Dynamical and geometric phase of a spin-1 atom carried round a magnetic trap

A state that follows a non-degenerate level slowly round a closed loop returns with a phase made of two parts. One is set by the time integral of the energy, the other by the loop itself. We derive both in a three-state model solved in closed form, and then for a general Hamiltonian. At each line marked "Predict", write down your answer before reading on.

1. The model

The model stands for a ⁸⁷Rb atom in a level with F = 1 and rests on three premises. The internal state lies in the three-dimensional space of a spin 1. It couples to the field through the linear Zeeman term H = gμ_B B·F, where μ_B is the Bohr magneton and the g factor has the assumed value −0.5. The position of the atom is a prescribed classical function of time.

The vector F is the angular momentum in units of ħ. In the basis |+1⟩, |0⟩, |−1⟩ of eigenstates of F_z, its components, written row by row, are

F_x = (1/√2) [[0, 1, 0], [1, 0, 1], [0, 1, 0]],
F_y = (1/√2) [[0, −i, 0], [i, 0, −i], [0, i, 0]],
F_z = [[1, 0, 0], [0, 0, 0], [0, 0, −1]].

The trap field is B = (κx, −κy, B₀), with positive constants κ and B₀; its divergence and curl vanish. The atom is carried round the circle x = ρ cos φ, y = −ρ sin φ, with φ = ωt and ω > 0. Seen from +z it moves clockwise, and one turn takes the time T = 2π/ω.

Predict: does the field at the atom turn in the same sense as the atom?

It turns in the opposite sense. On the circle B = (κρ cos φ, κρ sin φ, B₀) = |B| b, where

b = (sin θ cos φ, sin θ sin φ, cos θ), |B| = √(B₀² + κ²ρ²), tan θ = κρ/B₀.

The unit vector b runs anticlockwise round a cone of half-angle θ, with 0 < θ < π/2, while |B| stays constant. Since g is negative,

H(φ) = −ħω₀ b·F, with ω₀ = |g|μ_B|B|/ħ. (1)

The eigenvalues of b·F are m = +1, 0, −1, so the levels E_m = −mħω₀ are non-degenerate and spaced by ħω₀. We follow m = −1. Its energy +ħω₀ grows with ρ, so this is the level that the field confines towards the axis.

Rotating |−1⟩ onto the direction b gives its eigenvector. With a phase factor exp(−iφ) chosen by convention,

u(φ) = exp(−iφ) exp(−iφF_z) exp(−iθF_y)|−1⟩
= (exp(−2iφ) sin²(θ/2), −exp(−iφ) sin θ/√2, cos²(θ/2)). (2)

This column vector is normalised and obeys u(2π) = u(0). The atom starts in ψ(0) = u(0).

Predict: the energy of the level is constant. After a very slow turn, is ψ(T) just exp(−iω₀T) ψ(0)? Keep your answer until section 3.

2. Solving the Schrödinger equation

The Hamiltonian at angle φ is a rotated copy of the initial one: H(φ) = exp(−iφF_z) H(0) exp(iφF_z).

Predict: which substitution removes the time dependence from iħ dψ/dt = Hψ, and what extra term does it produce?

Put ψ(t) = exp(−iωtF_z) χ(t). Differentiating the exponential produces the term −ħωF_z, and

iħ dχ/dt = [H(0) − ħωF_z] χ = −ħ[ω₀ sin θ F_x + (ω₀ cos θ + ω) F_z] χ.

The operator on the right is constant. Write it as −ħΛ a·F, where a is a unit vector in the xz plane, and define the slowness parameter ε = ω/ω₀. Then

Λ = ω₀ √(1 + 2ε cos θ + ε²). (3)

The axis a has polar angle θ − δ. Its scalar and vector products with the initial field direction give the tilt δ:

cos δ = (ω₀ + ω cos θ)/Λ, sin δ = ω sin θ/Λ. (4)

The solution at any rate of traversal is therefore

ψ(t) = exp(−iωtF_z) exp(iΛt a·F) u(0). (5)

Predict: with what weights does u(0) contain the three eigenstates of a·F?

The axes a and b(0) are related by a rotation through δ about y. The amplitudes are thus those of (2) with φ = 0 and θ replaced by δ. The eigenvalues +1, 0, −1 of a·F carry the weights sin⁴(δ/2), 2 sin²(δ/2) cos²(δ/2) and cos⁴(δ/2). In (5) they acquire the factors exp(iΛt), 1 and exp(−iΛt), and the weighted sum is a perfect square:

A(t) = ⟨u(0)| exp(iΛt a·F) |u(0)⟩
= [sin²(δ/2) exp(iΛt/2) + cos²(δ/2) exp(−iΛt/2)]²
= [cos(Λt/2) − i cos δ sin(Λt/2)]². (6)

By (2) and (5), the overlap with the instantaneous eigenvector is ⟨u(ωt)|ψ(t)⟩ = exp(iωt) A(t). The probability of being in the followed level is

P(t) = |A(t)|² = [1 − sin²δ sin²(Λt/2)]². (7)

Since Λ > ω₀, equation (4) gives sin δ < ε sin θ. At all times, then,

1 − P(t) ≤ 2 sin²δ < 2ε² sin²θ. (8)

As ε → 0 the spin follows the field all the way round.

3. Separating the phase

At t = T the factor exp(iωT) equals 1, so A(T) = ⟨ψ(0)|ψ(T)⟩ is the return amplitude. Take ε < 1 and set r = tan²(δ/2), which is less than 1 because cos δ > 0. The second line of (6) becomes

A(T) = cos⁴(δ/2) exp(−iΛT) [1 + r exp(iΛT)]².

The bracket lies on a circle of radius r about the point 1. Its phase is

η = arctan[r sin ΛT/(1 + r cos ΛT)], with |η| ≤ arcsin r.

Define the dynamical phase as −(1/ħ)∫E dt, taken from 0 to T; here it is −ω₀T = −2π/ε. Define the remaining phase γ_T by A(T) = √P(T) exp(−iω₀T) exp(iγ_T). This fixes γ_T up to a multiple of 2π, and we choose the branch

γ_T = 2π − (Λ − ω₀)T + 2η. (9)

On this branch γ_T vanishes for θ = 0, where the field does not move.

Predict: as ε → 0, both Λ − ω₀ and η tend to zero. Does γ_T tend to a multiple of 2π?

It does not, because T grows as fast as Λ − ω₀ shrinks. Expanding (3),

Λ/ω₀ = 1 + ε cos θ + (1/2) ε² sin²θ + O(ε³).

Multiplication by ω₀T = 2π/ε gives

(Λ − ω₀)T = 2π cos θ + πε sin²θ + O(ε²).

From (4), r = (1/4) ε² sin²θ + O(ε³), so η is O(ε²). Hence

γ_T = γ − πε sin²θ + O(ε²), with γ = 2π(1 − cos θ). (10)

The limit γ contains neither ω nor ω₀. It equals the solid angle of the cone swept out by b.

The limit also holds for the whole state vector. Both ψ(0) and ψ(T) are normalised, so the squared norm of ψ(T) − exp(−iω₀T) exp(iγ) ψ(0) is 2 − 2√P(T) cos(γ_T − γ). By (8) and (10) this is O(ε²), and therefore

ψ(T) = exp(−iω₀T) exp(iγ) ψ(0) + O(ε). (11)

The guess offered in section 1 misses the factor exp(iγ), however slow the turn.

4. Numbers

Take the assumed trap parameters B₀ = 0.1 mT and κ = 1.5 T/m, and a circle of radius ρ = 50 μm. All the values that follow are those of the model. The field magnitude is 0.125 mT, cos θ = 0.800, and ω₀/2π = 875 kHz. Equation (10) gives γ = 1.2566 rad.

Predict: when the turn is made ten times slower, what happens to ω₀T, and what happens to γ_T?

Equations (7) and (9) give these values for one turn.

ε = 0.1: T = 0.0114 ms, ω₀T = 62.8 rad, 1 − P = 0.00182, γ_T = 1.1506 rad.

ε = 0.01: T = 0.114 ms, ω₀T = 628.3 rad, 1 − P = 2.41 × 10⁻⁵, γ_T = 1.2454 rad.

ε = 0.001: T = 1.14 ms, ω₀T = 6283.2 rad, 1 − P = 2.48 × 10⁻⁷, γ_T = 1.2555 rad.

The dynamical phase grows tenfold from line to line, while γ_T approaches γ. In the last line γ_T − γ = −0.00113 rad, and the first-order term of (10) is −0.00113 rad.

The trap itself selects a rate if we add the premise that the atom, of mass M = 87 amu, moves classically in the potential ħω₀(ρ). A circular orbit requires

Mω²ρ = d(ħω₀)/dρ = |g|μ_B κ²ρ/|B|.

This gives ω/2π = 121 Hz and ε = 1.38 × 10⁻⁴. By (8), 1 − P stays below 1.38 × 10⁻⁸. In one orbit ω₀T = 4.54 × 10⁴ rad, and γ_T differs from γ by 1.56 × 10⁻⁴ rad.

5. The general statement

Let H(R) be a finite Hermitian matrix that depends smoothly on parameters R. Let R run round a closed loop C on a fixed smooth schedule in s = t/T. Suppose the level E_n(R) is non-degenerate everywhere on C, and choose its normalised eigenvector |n⟩ smooth along C and equal at the start and the end.

Start in ψ(0) = |n⟩, and let ψ⊥ be the part of ψ orthogonal to the instantaneous |n⟩. Under these conditions the adiabatic theorem states that the norm of ψ⊥ is O(1/T) throughout the motion. In the model, that norm is √(1 − P), and (8) proves the statement.

To find the phase, remove the dynamical part by defining

c(t) = exp(iD) ⟨n|ψ⟩, with D(t) = (1/ħ)∫E_n dt′, taken from 0 to t.

Predict: which terms survive in dc/dt?

The term from dD/dt cancels the one from the Schrödinger equation, because ⟨n|H = E_n⟨n|. What remains comes from the motion of the eigenvector. Write |ṅ⟩ for its time derivative. Differentiating ⟨n|n⟩ = 1 gives ⟨ṅ|n⟩ = −⟨n|ṅ⟩, and so

dc/dt = exp(iD) ⟨ṅ|ψ⟩ = −⟨n|ṅ⟩ c + exp(iD) ⟨ṅ|ψ⊥⟩. (12)

In the last term both |ṅ⟩ and ψ⊥ are O(1/T). Integrated over a time T, this term contributes O(1/T). The first term integrates to c(T) = exp(−∫⟨n|ṅ⟩ dt). The chain rule gives ⟨n|ṅ⟩ dt = ⟨n|∇_R n⟩·dR, and therefore

ψ(T) = exp[−(i/ħ)∫E_n dt] exp(iγ_n) ψ(0) + O(1/T),
γ_n = i∮⟨n|∇_R n⟩·dR. (13)

The time integral runs from 0 to T and the line integral round C. The quantity γ_n is the geometric or Berry phase.

Predict: can γ_n be complex? Can it depend on the schedule, or on the phase chosen for |n⟩?

It is real: ⟨ṅ|n⟩ is both the complex conjugate and the negative of ⟨n|ṅ⟩, so ⟨n|ṅ⟩ is purely imaginary. It is independent of the rate, uniform or not, because time has dropped out of the line integral. Replacing |n⟩ by exp(iξ)|n⟩ subtracts from γ_n the change of ξ round C. That change is a multiple of 2π, since the new eigenvector must also return to itself, so exp(iγ_n) is unchanged.

6. Comparing the two routes

In the model, the single parameter that varies is φ.

Predict: what is i⟨u|du/dφ⟩ for the vector (2)?

The three components have the phases −2φ, −φ and 0. Weighting each by its squared modulus gives

i⟨u|du/dφ⟩ = 2 sin⁴(θ/2) + (1/2) sin²θ = 1 − cos θ.

Integration from 0 to 2π yields 2π(1 − cos θ). The line integral (13), which uses the eigenvector alone, thus reproduces the γ found in (10) from the time-dependent solution. The remainder O(1/T) of (13) is the O(ε) of (11), since ε = 2π/(ω₀T).

Dropping the factor exp(−iφ) from (2) changes the integrand to −cos θ and the integral to −2π cos θ. The two results differ by 2π and give the same phase factor.

For any of the three levels, the vector exp(imφ) exp(−iφF_z) exp(−iθF_y)|m⟩ has ⟨F_z⟩ = m cos θ. The integrand is then −m + m cos θ, and

γ_m = −2πm(1 − cos θ). (14)

The level m = 0 acquires no geometric phase, and the levels m = ±1 acquire opposite ones.

Predict: which of the two phases changes sign when the atom goes round the other way in the same time T?

The energy integral is unchanged, while the line integral in (13) changes sign. To check this in the model, replace ω by −ω in (3) and (4), keep T, and take −2π in place of 2π in (9), so that the phase again vanishes for θ = 0. The same expansion gives the remaining phase of the reversed turn,

γ_rev = −γ − πε sin²θ + O(ε²).

In the ratio of the forward and reversed return amplitudes, the dynamical phase cancels, and so does the term of first order in ε. The phase of that ratio, modulo 2π, is

γ_T − γ_rev = 2γ + O(ε²). (15)

For ε = 0.01, γ_T = 1.2454 rad and γ_rev = -1.2680 rad. Half their difference is 1.2567 rad, which departs from γ by 7.3 × 10⁻⁵ rad. This is less than a tenth of the departure of 0.011 rad for the forward turn alone.

How slow must the turn be for the remaining phase to come close to γ? The plot shows the exact γ_T, −γ_rev and their mean (γ_T − γ_rev)/2 against ε at fixed cos θ = 0.800, with the limit γ = 1.2566 rad marked. The single turns approach γ linearly in ε, γ_T from below and −γ_rev from above, while their mean departs from it only in second order, as (15) states, and so stays close to γ for much faster turns.

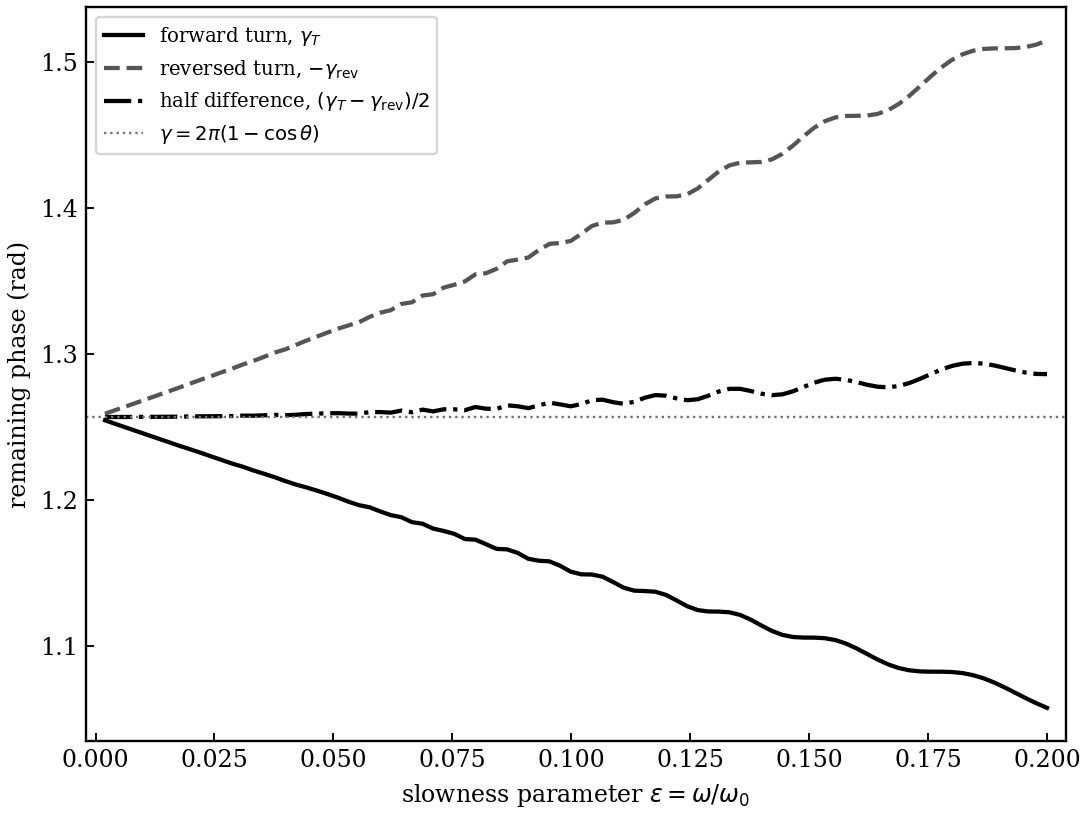

